# Choosing a donor and an anneal temperature

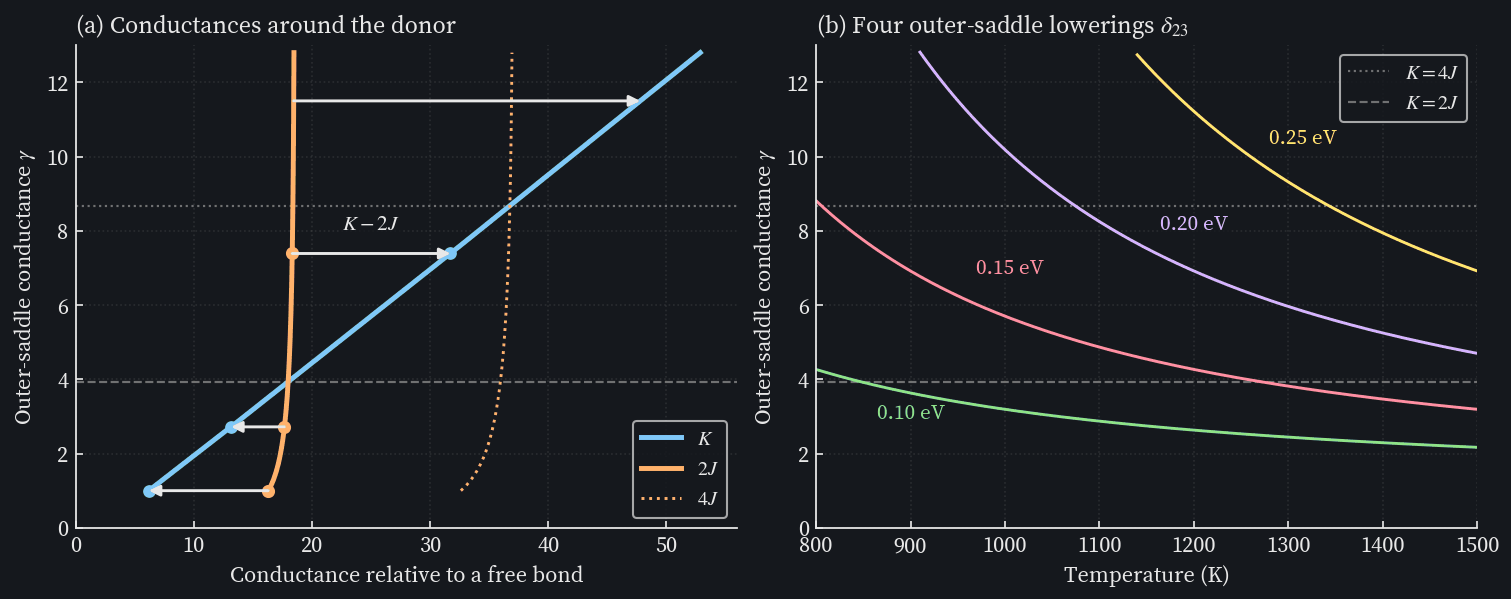

In a network model of a diamond-lattice crystal, a vacancy flux must carry donor Q along but leave donor P behind. The response ratio is

$$R=1-\frac{2J}{K},$$

where $R$ compares a donor's response to a force on the vacancies with its response to an equal force on itself. Positive $R$ means drag along the vacancy flux. $K$ is the network's conductance for voltages on the donor's four nearest sites that sum to zero; $J$ measures the current those sites collect from a uniform field when grounded.

The saddle between second and third neighbours lies $\delta_{23}$ below its free height, giving $\gamma=e^{\delta_{23}/k_BT}$. Bonds nearer the donor are fast, and escape saddles keep their free height.

Donor P has $\delta_{23}=0.15$ eV. Which choice gives $R\le 0$ for P and $R\ge 0.5$ for Q?

- **A.** Q with 0.20 eV, at 1000 K
- **B.** Q with 0.20 eV, at 1300 K
- **C.** Q with 0.25 eV, at 1300 K
- **D.** Q with 0.25 eV, at 1400 K

**Answer: C.** The condition on Q means $K\ge4J$; that on P means $K\le2J$. Panel (a) shows that $K$ overtakes both multiples of $J$ as $\gamma$ rises. In panel (b), Q must therefore lie on or above the dotted line while P lies on or below the dashed one. At 1300 K the yellow and pink curves do both, within a window only about 70 K wide.

- **A fails** because P is dragged too: pink is still above the dashed line.
- **B fails** because Q is dragged too weakly: purple lies between the lines. No temperature rescues this pair, since purple drops through the dotted line before pink reaches the dashed one.
- **D fails** because yellow has fallen below the dotted line, although P still meets its condition.

The model omits Coulomb attraction beyond the third shell, which would shift these temperatures for a charged donor–vacancy pair.